# Choosing the iron thickness in a tunnel junction

A tunnel junction has a thick iron electrode, a 1 nm barrier resembling MgO, an iron film and a normal-metal backing. The barrier favours electrons of one symmetry. In iron at the Fermi energy, these propagate only if they have majority spin.

With the two iron layers magnetized parallel, these electrons cross the film as waves and give a conductance $G_P$. With antiparallel magnetization they decay inside it, and what gets through is the leakage $G_{AP}$. All other channels add a background $G_{bg}$, taken as equal in both states and independent of thickness. The magnetoresistance is

$$\mathrm{TMR}=\frac{G_P-G_{AP}}{G_{AP}+G_{bg}}.$$

The film is now 6 monolayers (ML) thick. The background fraction is $r=0.20$, measured against $G_P$ for a junction with thick iron in place of film and backing. **Which change brings the TMR to at least 500%?**

- **A.** Thicken the film to 7 ML to suppress leakage further.
- **B.** Keep 6 ML and cut the background by a quarter, to $r=0.15$.
- **C.** Thin the film to 4 ML.
- **D.** Thin the film to 2.5 ML, where leakage is still below a tenth of the background.

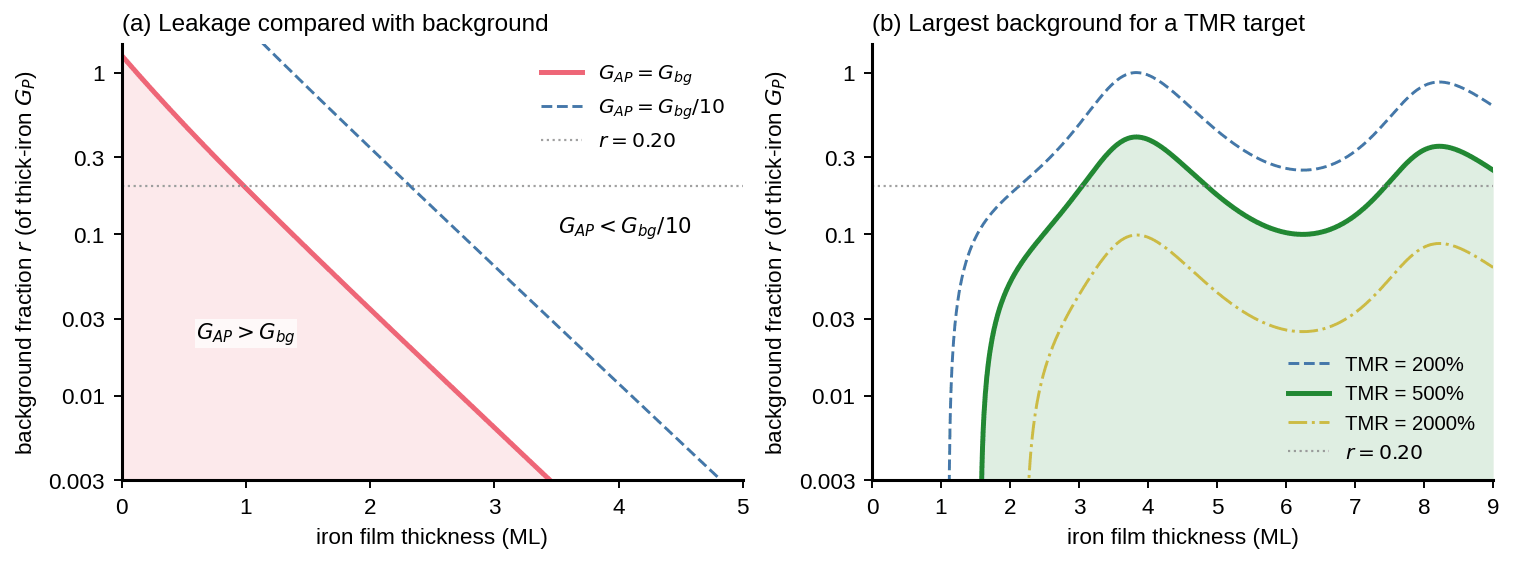

## Answer: C

In panel (b), a design meets the 500% target if its background lies on or below the solid green curve. At 4 ML the dotted line passes well inside the green region. Leakage is negligible here, so TMR is proportional to $1/r$. Divide the green curve's height at 4 ML by 0.20 and multiply by 500%: the result is nearly 1000%.

Removing iron helps because majority electrons reflect between the barrier and the backing. Near 4 ML these reflections reinforce transmission and raise $G_P$; near 6 ML they reduce it.

**Why A fails.** Follow the red line in panel (a) to the bottom edge, near 3.5 ML. Leakage there is already only $0.003/0.20=1.5\%$ of the background, so suppressing it further gains almost nothing. The recovery of the green curve beyond its dip comes from $G_P$, and at 7 ML it hasn't yet reached the dotted line.

**Why B fails.** The green curve at 6 ML gives the largest background allowed there. Reaching it from 0.20 takes a cut of about half, not a quarter.

**Why D fails.** Panel (a) confirms the low leakage: at 2.5 ML the dotted line lies above the blue dashed one. In panel (b), however, the green curve is still below the dotted line, because $G_P$ is too small.

The calculation treats independent, coherent electrons in simple flat-band layers. The peak positions shift with iron's effective mass and the choice of backing, so for a real junction, 4 ML is a place to start a thickness series, not a final specification.